\section*{Spike and wing profile of a stepped surface and kinematic growth oscillations}

A surface whose terraces lie on two levels scatters into a sharp spike and a broad wing. The coverage and the phase difference across a step fix how the intensity is shared between the two, and the terrace lengths fix the width of the wing. During growth the weight of the spike follows the distribution of heights.

\subsection*{Conventions and premises}

The surface consists of $N$ parallel strips, called columns, numbered $n=0,\dots,N-1$ and spaced by $a$ along $x$. Each column is uniform along $y$, so the steps run along $y$. Column $n$ has an integer height $h_n$ and is a copy of a reference column displaced by $na\,\hat{\mathbf x}+h_n\mathbf t$. The translation $\mathbf t$ leads from one level to the next, and its component along the outward normal $z$ is the step height $d$.

The scattering vector is $\mathbf Q=\mathbf k_{\rm out}-\mathbf k_{\rm in}$, formed from the wave vectors in vacuum, with $Q_y=0$. We write $q=Q_x$ and define the step phase $\phi=\mathbf Q\cdot\mathbf t$, which is $Q_zd$ in the specular direction. The scattering is \emph{in phase} when $\phi$ is an even multiple of $\pi$ and at \emph{anti-phase} when it is an odd multiple. A profile is the intensity as a function of $q$ at fixed $\phi$. The reciprocal lattice points are $G_m=2\pi m/a$ with integer $m$, a zone is an interval of $q$ of length $2\pi/a$, and the \emph{weight} of a contribution to the profile is its average over a zone. Half width means half width at half maximum.

\begin{description}
\item[P1.] The scattering is elastic and kinematic. The $N$ columns are illuminated coherently, and each scatters with the same amplitude $f(\mathbf Q)$, whatever its height and the heights of its neighbours.
\item[P2.] The heights form a stationary random sequence, and angle brackets denote the ensemble average. The covariance of the phase factors $u_n=e^{i\phi h_n}$ is absolutely summable over the separation of the columns.
\item[P3.] Two levels are exposed. A column has $h_n=1$ with probability $\theta$, the coverage, and $h_n=0$ with probability $1-\theta$.
\item[P4.] Upper terraces ($i=1$) and lower terraces ($i=2$) alternate. Their lengths are independent, and a terrace is $\ell$ columns long with the geometric probability
\begin{equation}\label{eq:geom}
w_i(\ell)=p_i(1-p_i)^{\ell-1},\qquad \ell=1,2,\dots,
\end{equation}
where $p_i>0$ and $p_1+p_2<1$. The mean lengths are called $L_1$ and $L_2$.
\end{description}

Growth starts from a flat surface at $h=0$, and $\Theta=\langle h_n\rangle$ is the amount deposited, counted in layers. Two modes are considered.

\begin{description}
\item[G1.] Layer-by-layer growth: each layer is completed before the next begins.
\item[G2.] Poisson growth: material arrives uniformly and stays on the level on which it lands.
\end{description}

\subsection*{Statement}

Let $S_N(q)$ be the mean intensity divided by $N|f|^2$, and let $S(q)$ be its limit for $N\to\infty$.

\paragraph{Spike and wing.} Under P1 and P2,
\begin{equation}\label{eq:split}
S(q)=W\,\frac{2\pi}{a}\sum_m\delta(q-G_m)+S_{\rm w}(q),\qquad
W=\bigl|\langle e^{i\phi h_n}\rangle\bigr|^2 .
\end{equation}
The spike has weight $W$, and the wing $S_{\rm w}$ is a continuous function of weight $1-W$.

\paragraph{Two levels.} With P3 added,
\begin{equation}\label{eq:W}
W=1-2\theta(1-\theta)(1-\cos\phi).
\end{equation}

\paragraph{Geometric terraces.} With P4 added, $\theta=L_1/(L_1+L_2)$ and $S_{\rm w}=(1-W)D(q)$, where
\begin{equation}\label{eq:D}
D(q)=\frac{1-\lambda^2}{1-2\lambda\cos qa+\lambda^2}
=\frac1a\sum_m\frac{2\kappa}{\kappa^2+(q-G_m)^2},
\end{equation}
\begin{equation}\label{eq:kappa}
\lambda=1-a\kappa_0,\qquad \kappa=-\frac{\ln\lambda}{a},\qquad
\kappa_0=\frac1{L_1}+\frac1{L_2}.
\end{equation}
In the limit of long terraces, $a\to0$ at fixed $L_1$, $L_2$ and $q$, the profile is a spike plus a single Lorentzian of half width $\kappa_0$:
\begin{equation}\label{eq:limit}
aS(q)\to2\pi W\,\delta(q)+2\theta(1-\theta)(1-\cos\phi)\,\frac{2\kappa_0}{\kappa_0^2+q^2}.
\end{equation}

\paragraph{Growth.} Under P1 and P2, the spike weight at anti-phase is
\begin{equation}\label{eq:lbl}
W=(1-2\theta)^2\qquad\text{for G1},
\end{equation}
where $\theta$ is the fractional part of $\Theta$, and
\begin{equation}\label{eq:poisson}
W=e^{-4\Theta}\qquad\text{for G2}.
\end{equation}
The first oscillates with a period of one layer, and the second decays monotonically.

\subsection*{Proof}

\paragraph{1. Intensity and pair correlation.} A displacement $\mathbf R$ multiplies the amplitude scattered by a column by $e^{-i\mathbf Q\cdot\mathbf R}$. By P1 the total amplitude is therefore $f\sum_n e^{-i(qan+\phi h_n)}$. A sum and its complex conjugate have the same modulus, so
\begin{equation}
S_N(q)=\frac1N\Bigl\langle\Bigl|\sum_n u_ne^{iqan}\Bigr|^2\Bigr\rangle
=\frac1N\sum_{n,n'}\langle u_{n'}u_n^*\rangle\,e^{iqa(n'-n)} .
\end{equation}
By stationarity the average $C(r)=\langle u_{n+r}u_n^*\rangle$ does not depend on $n$. There are $N-|r|$ pairs with $n'-n=r$, which gives
\begin{equation}\label{eq:SN}
S_N(q)=\sum_{|r|<N}\Bigl(1-\frac{|r|}{N}\Bigr)C(r)\,e^{iqar}.
\end{equation}
The zone average of $e^{iqar}$ is 1 for $r=0$ and vanishes for every other integer $r$. The total weight is thus $C(0)=\langle|u_n|^2\rangle=1$ for any arrangement of the steps.

\paragraph{2. Separation of the spike.} Put $\bar u=\langle u_n\rangle$. The fluctuation $u_n-\bar u$ has zero mean, so the cross terms in $C(r)$ vanish and
\begin{equation}\label{eq:cov}
C(r)=|\bar u|^2+c(r),\qquad
c(r)=\bigl\langle(u_{n+r}-\bar u)(u_n-\bar u)^*\bigr\rangle .
\end{equation}
In Eq.~\eqref{eq:SN} the constant $|\bar u|^2$ multiplies the profile of a flat surface, which is the squared modulus of a finite geometric series:
\begin{equation}\label{eq:flat}
F_N(q)=\frac1N\Bigl|\sum_{n=0}^{N-1}e^{iqan}\Bigr|^2
=\frac{\sin^2(Nqa/2)}{N\sin^2(qa/2)} .
\end{equation}
This function is non-negative, has weight 1 by step 1, and takes the value $N$ at each $G_m$. It is bounded by $1/[N\sin^2(qa/2)]$ and so tends to zero uniformly outside any fixed neighbourhood of the points $G_m$. Its integral over a zone, $2\pi/a$, therefore collects at these points:
\begin{equation}
F_N(q)\to\frac{2\pi}{a}\sum_m\delta(q-G_m).
\end{equation}
In the remaining part of Eq.~\eqref{eq:SN} each term is bounded by $|c(r)|$, which is summable by P2. By dominated convergence this part tends to the continuous function
\begin{equation}\label{eq:wing}
S_{\rm w}(q)=\sum_{r=-\infty}^{\infty}c(r)\,e^{iqar},
\end{equation}
whose weight is $c(0)=1-|\bar u|^2$. This proves Eq.~\eqref{eq:split}. If $P_h$ is the probability that a column has height $h$, then
\begin{equation}\label{eq:ubar}
\bar u=\sum_hP_h\,e^{i\phi h},
\end{equation}
so the spike weight is fixed by the height distribution, whatever the lateral arrangement of the terraces.

\paragraph{3. Two levels.} For $h_n$ equal to 0 or 1, the phase factor is linear in the height:
\begin{equation}\label{eq:linear}
u_n=1+(e^{i\phi}-1)h_n .
\end{equation}
Its mean is $\bar u=1-\theta+\theta e^{i\phi}$, and hence
\begin{equation}
W=(1-\theta)^2+\theta^2+2\theta(1-\theta)\cos\phi .
\end{equation}
Since $(1-\theta)^2+\theta^2=1-2\theta(1-\theta)$, this is Eq.~\eqref{eq:W}. In phase, $W=1$ and the wing vanishes. The same weight can be written as a sum of two non-negative terms,
\begin{equation}\label{eq:Wmin}
W=(1-2\theta)^2+2\theta(1-\theta)(1+\cos\phi),
\end{equation}
which shows that at a given coverage it is smallest at anti-phase, and that it vanishes there for $\theta=1/2$.

Equation~\eqref{eq:linear} also gives $u_n-\bar u=(e^{i\phi}-1)(h_n-\theta)$. With $|e^{i\phi}-1|^2=2(1-\cos\phi)$, the covariance becomes
\begin{equation}\label{eq:c2}
c(r)=2(1-\cos\phi)\bigl[\langle h_{n+r}h_n\rangle-\theta^2\bigr].
\end{equation}
The phase enters as a factor that is the same for all $r$. On a two-level surface, changing $\phi$ therefore rescales the wing and leaves its shape unchanged.

\paragraph{4. Height correlation for geometric terraces.} The derivative of the geometric series gives $\sum_{\ell\ge1}\ell\,v^{\ell-1}=(1-v)^{-2}$ for $|v|<1$. With $v=1-p_i$, the mean lengths that follow from Eq.~\eqref{eq:geom} are
\begin{equation}\label{eq:L}
L_i=a\sum_{\ell\ge1}\ell\,w_i(\ell)=\frac{a}{p_i}.
\end{equation}
A terrace is at least $\ell$ columns long with probability $(1-p_i)^{\ell-1}$. Having reached $\ell$ columns, it ends there with probability $w_i(\ell)/(1-p_i)^{\ell-1}=p_i$, which does not depend on $\ell$. Different terraces are independent, so the probability of a step after a given column depends on the height of that column and on nothing before it. The heights thus form a Markov chain, with probability $p_1$ for a step down from the upper level and $p_2$ for a step up from the lower level.

Stationarity requires steps down and steps up to be equally frequent, $\theta p_1=(1-\theta)p_2$. Therefore
\begin{equation}\label{eq:theta}
\theta=\frac{p_2}{p_1+p_2}=\frac{L_1}{L_1+L_2}.
\end{equation}
Let $g_r$ be the probability that $h_{n+r}=1$ given $h_n=1$, for $r\ge0$. A column is on the upper level either because its predecessor was there and no step occurred, or because its predecessor was on the lower level and a step occurred:
\begin{equation}
g_{r+1}=(1-p_1)g_r+p_2(1-g_r)=p_2+\lambda g_r,\qquad \lambda=1-p_1-p_2 .
\end{equation}
By Eq.~\eqref{eq:L} this $\lambda$ is the one in Eq.~\eqref{eq:kappa}, and P4 gives $0<\lambda<1$. The fixed point of the recursion is $p_2/(1-\lambda)=\theta$, and the deviation from it is multiplied by $\lambda$ at each column. Starting from $g_0=1$, we obtain
\begin{equation}
g_r=\theta+(1-\theta)\lambda^r .
\end{equation}
Now $\langle h_{n+r}h_n\rangle=\theta g_r$ for $r\ge0$, and this average is even in $r$ by stationarity. Equations~\eqref{eq:c2} and \eqref{eq:W} then give
\begin{equation}\label{eq:cexp}
c(r)=2\theta(1-\theta)(1-\cos\phi)\,\lambda^{|r|}=(1-W)\,\lambda^{|r|},
\end{equation}
which is absolutely summable, as P2 requires.

\paragraph{5. Shape of the wing.} Inserting Eq.~\eqref{eq:cexp} into Eq.~\eqref{eq:wing} gives $S_{\rm w}=(1-W)D$ with $D=\sum_r\lambda^{|r|}e^{iqar}$. The terms with $r\ge0$ and those with $r\le0$ form two geometric series that share the term $r=0$:
\begin{equation}
D(q)=\frac1{1-\lambda e^{iqa}}+\frac1{1-\lambda e^{-iqa}}-1
=\frac{1-\lambda^2}{1-2\lambda\cos qa+\lambda^2}.
\end{equation}
This is the first form in Eq.~\eqref{eq:D}. For the second, note that $\lambda^{|r|}$ is the function $e^{-\kappa|x|}$ sampled at $x=ra$, and that
\begin{equation}
\int_{-\infty}^{\infty}e^{-\kappa|x|}e^{iqx}\,dx
=\frac1{\kappa-iq}+\frac1{\kappa+iq}=\frac{2\kappa}{\kappa^2+q^2}.
\end{equation}
The function is continuous and decays exponentially, and its transform decays as $q^{-2}$, so the Poisson summation formula applies. It equates the sum over the samples to $1/a$ times the sum of the transforms at $q-G_m$. The wing is thus a row of Lorentzians of half width $\kappa$, one at each reciprocal lattice point.

The half width $q_{1/2}$ of the whole periodic function follows on rewriting its denominator:
\begin{equation}\label{eq:Dsin}
D(q)=\frac{1-\lambda^2}{(1-\lambda)^2+4\lambda\sin^2(qa/2)} .
\end{equation}
The maximum is $D(0)=(1+\lambda)/(1-\lambda)$. Half of it is reached where the two terms of the denominator are equal, so
\begin{equation}\label{eq:half}
q_{1/2}=\frac2a\arcsin\frac{1-\lambda}{2\sqrt\lambda},
\end{equation}
provided that $1-\lambda\le2\sqrt\lambda$.

\paragraph{6. Long terraces.} The definition of $\kappa$ can be written as $\kappa a=\int_0^{a\kappa_0}dv/(1-v)$. The integrand lies between 1 and $1/\lambda$, and therefore
\begin{equation}\label{eq:bound}
\kappa_0<\kappa<\frac{\kappa_0}{1-a\kappa_0}.
\end{equation}
Thus $\kappa\to\kappa_0$ as $a\kappa_0=a/L_1+a/L_2\to0$. Putting $1-\lambda=a\kappa_0$ in Eq.~\eqref{eq:Dsin} gives, at fixed $q$,
\begin{equation}
aD(q)=\frac{\kappa_0(2-a\kappa_0)}{\kappa_0^2+\lambda\,(2/a)^2\sin^2(qa/2)}
\to\frac{2\kappa_0}{\kappa_0^2+q^2}.
\end{equation}
In the same limit all spikes with $m\ne0$ move to infinite $q$, which proves Eq.~\eqref{eq:limit}. By Eqs.~\eqref{eq:kappa} and \eqref{eq:theta}, the coverage and $\kappa_0$ determine both mean lengths:
\begin{equation}\label{eq:invert}
L_1=\frac1{(1-\theta)\kappa_0},\qquad L_2=\frac1{\theta\kappa_0}.
\end{equation}
Exchanging $L_1$ and $L_2$ replaces $\theta$ by $1-\theta$ and changes neither $W$ nor $D$. A surface with islands and the complementary surface with pits consequently have the same profile.

\paragraph{7. Layer-by-layer growth.} Write $\Theta=j+\theta$ with integer $j$ and $0\le\theta<1$. Under G1 there are $j$ complete layers and one partial layer, so $P_j=1-\theta$ and $P_{j+1}=\theta$. Equation~\eqref{eq:ubar} gives
\begin{equation}
\bar u=e^{ij\phi}\bigl(1-\theta+\theta e^{i\phi}\bigr).
\end{equation}
The prefactor has unit modulus, so $W$ is given by Eq.~\eqref{eq:W} for every $j$; premise P4 is not needed. At anti-phase Eq.~\eqref{eq:Wmin} reduces to Eq.~\eqref{eq:lbl}. As a function of $\Theta$ the weight is a chain of identical parabolic arcs. It vanishes at each half-filled layer and returns to 1 at each complete layer, where the slope jumps from $+4$ to $-4$.

\paragraph{8. Poisson growth.} Let $\chi_h$ be the coverage of layer $h$, that is, the probability of a height of at least $h$. Then $\chi_0=1$ and $P_h=\chi_h-\chi_{h+1}$. Of a further deposit $d\Theta$, the fraction $P_{h-1}$ lands on the exposed level $h-1$. By G2 it stays there and becomes part of layer $h$, so $d\chi_h/d\Theta=P_{h-1}$ for $h\ge1$. Subtracting the equations of successive layers gives
\begin{equation}
\frac{dP_h}{d\Theta}=P_{h-1}-P_h,\qquad P_{-1}=0,\qquad P_h(0)=\delta_{h0}.
\end{equation}
Multiplication by $e^{\Theta}$ turns this into $d(e^{\Theta}P_h)/d\Theta=e^{\Theta}P_{h-1}$. Starting from $e^{\Theta}P_0=1$, repeated integration yields the Poisson distribution
\begin{equation}\label{eq:Ph}
P_h=e^{-\Theta}\,\frac{\Theta^h}{h!},
\end{equation}
whose mean is $\Theta$. The sum in Eq.~\eqref{eq:ubar} is now an exponential series, $\bar u=\exp[\Theta(e^{i\phi}-1)]$, and its squared modulus is
\begin{equation}\label{eq:WP}
W=\exp\bigl[-2\Theta(1-\cos\phi)\bigr].
\end{equation}
For $\cos\phi=-1$ this is Eq.~\eqref{eq:poisson}. Since $dW/d\Theta=-2(1-\cos\phi)W\le0$, the weight does not oscillate at any phase. At anti-phase the two growth laws begin as $1-4\Theta+4\Theta^2$ for G1 and $1-4\Theta+8\Theta^2-\dots$ for G2. They have the same initial slope and separate at second order in the deposit. This completes the proof.

\subsection*{Two consequences}

\paragraph{Finite illuminated width.} For finite $N$, Eqs.~\eqref{eq:SN}, \eqref{eq:cov} and \eqref{eq:cexp} give the central intensity relative to that of a flat surface as
\begin{equation}\label{eq:centre}
\frac{S_N(0)}{N}=W+(1-W)\frac{D_N}{N},\qquad
D_N=1+\frac2N\sum_{r=1}^{N-1}(N-r)\lambda^r .
\end{equation}
The last sum equals the sum of the partial geometric series $\lambda(1-\lambda^j)/(1-\lambda)$ over $j=0,\dots,N-1$. Carrying it out gives
\begin{equation}\label{eq:DN}
D_N=\frac{1+\lambda}{1-\lambda}-\frac{2\lambda(1-\lambda^N)}{N(1-\lambda)^2}.
\end{equation}
Where the spike vanishes, the wing thus leaves a relative central intensity $D_N/N$, which tends to zero as $N\to\infty$.

\paragraph{Steps in two directions.} Let the heights vary along $y$ as well, on a rectangular mesh of spacings $a$ and $b$, and let the intensity be normalised per mesh cell. The pair correlation then has a second index $r'$, and each term of Eq.~\eqref{eq:SN} gains a factor $e^{iQ_ybr'}$. Averaging over a zone of $Q_y$ at fixed $\phi$ removes every term with $r'\ne0$. Equations~\eqref{eq:split} to \eqref{eq:limit} therefore hold for the profile averaged in this way, provided that each row along $x$ obeys P2 to P4.

\subsection*{Illustration: SPA-LEED of Si on Si(111) at half a bilayer}

Consider spot-profile analysis in low-energy electron diffraction (SPA-LEED) on a model of Si on Si(111) that obeys P1 to P4. One layer of the model stands for one bilayer, and the deposit is $\Theta=\theta=0.5$. The steps are straight, and $\mathbf t$ is taken normal to the surface. The assumed parameters are a step height $d=0.3$~nm, a column spacing $a=0.35$~nm, a mean upper terrace length $L_1=7$~nm and a coherently illuminated width of $N=400$ columns. All results below belong to this model. Equation~\eqref{eq:theta} gives $L_2=L_1$, so that $p_1=p_2=0.0500$ and $\lambda=0.900$.

The angle between the outgoing beam and the reversed incident beam is held at $2\gamma$, with $\gamma=0.07$~rad. For electrons of wave number $k$ this fixes $|\mathbf Q|=2k\cos\gamma$, and the specular phase is $\phi=2kd\cos\gamma$. Writing $\phi=2\pi s$ and using the non-relativistic kinetic energy in vacuum, we find
\begin{equation}
E=\frac{\hbar^2k^2}{2m_e}=\frac{\pi^2\hbar^2s^2}{2m_ed^2\cos^2\gamma}.
\end{equation}
The table follows the weights of Eq.~\eqref{eq:W} from an in-phase energy to the next anti-phase energy. Its last column is Eq.~\eqref{eq:WP} for the same deposit grown in the Poisson mode.

\begin{center}
\begin{tabular}{ccccc}
\hline
$s$ & $E$ (eV) & spike $W$ & wing $1-W$ & Poisson spike \\
\hline
4 & 67.2 & 1.000 & 0 & 1.000 \\
4.25 & 75.8 & 0.500 & 0.500 & 0.368 \\
4.5 & 85.0 & 0 & 1.000 & 0.135 \\
\hline
\end{tabular}
\end{center}

At 85.0~eV the spike of the two-level surface is extinguished and the whole weight lies in the wing. Equation~\eqref{eq:half} gives its half width as $q_{1/2}=0.3013$~nm$^{-1}$, which is 1.68\,\% of a zone. In a scan at fixed energy $Q_z=(|\mathbf Q|^2-q^2)^{1/2}$, so the phase moves away from its central value by 0.00014~rad between $q=0$ and $q_{1/2}$.

Each Lorentzian in Eq.~\eqref{eq:D} has the half width $\kappa=0.3010$~nm$^{-1}$. It lies between the bounds of Eq.~\eqref{eq:bound}, the long-terrace value $\kappa_0=0.2857$~nm$^{-1}$ and $\kappa_0/\lambda=0.3175$~nm$^{-1}$. Using $q_{1/2}$ in place of $\kappa_0$ in Eq.~\eqref{eq:invert} would give a mean terrace length of 6.64~nm, which is 5.2\,\% below the assumed one.

The wing intensity $S_{\rm w}$ at anti-phase is plotted against $q$ up to the zone boundary $\pi/a=8.98$~nm$^{-1}$, for $L_1=L_2=7$~nm and $a=0.35$~nm, together with the single Lorentzian of half width $\kappa_0$ from Eq.~\eqref{eq:limit}. The two curves stay close across the peak and well into the $q^{-2}$ tail beyond $q_{1/2}$. Towards the zone boundary the Lorentzians of the other reciprocal lattice points contribute, and the full wing levels off at 0.0526, while the single Lorentzian falls to 0.0202.

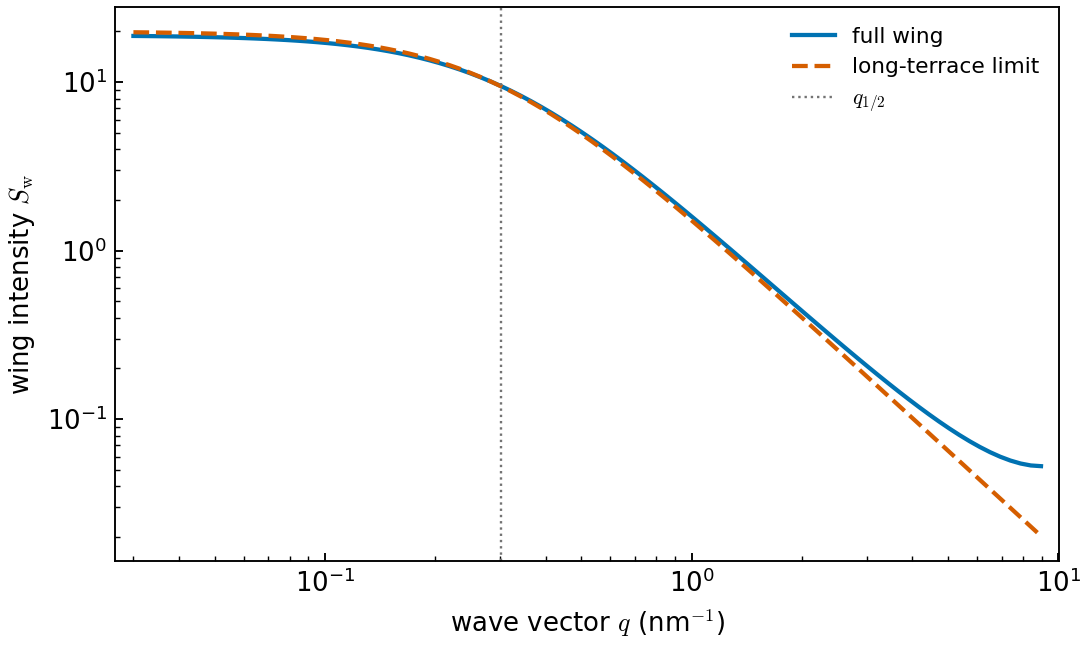

By Eqs.~\eqref{eq:centre} and \eqref{eq:DN}, the central intensity at anti-phase is 4.64\,\% of that of the flat surface. In the Poisson mode the same deposit leaves the fraction 0.607 of the substrate bare, covers 0.303 with a single bilayer and covers 0.090 with two or more. The even levels then exceed the odd levels by $\bar u=0.368$, and the spike keeps the weight 0.135. After a deposit of one bilayer, $\Theta=1$, the spike weight returns to 1 in layer-by-layer growth and falls to 0.0183 in Poisson growth.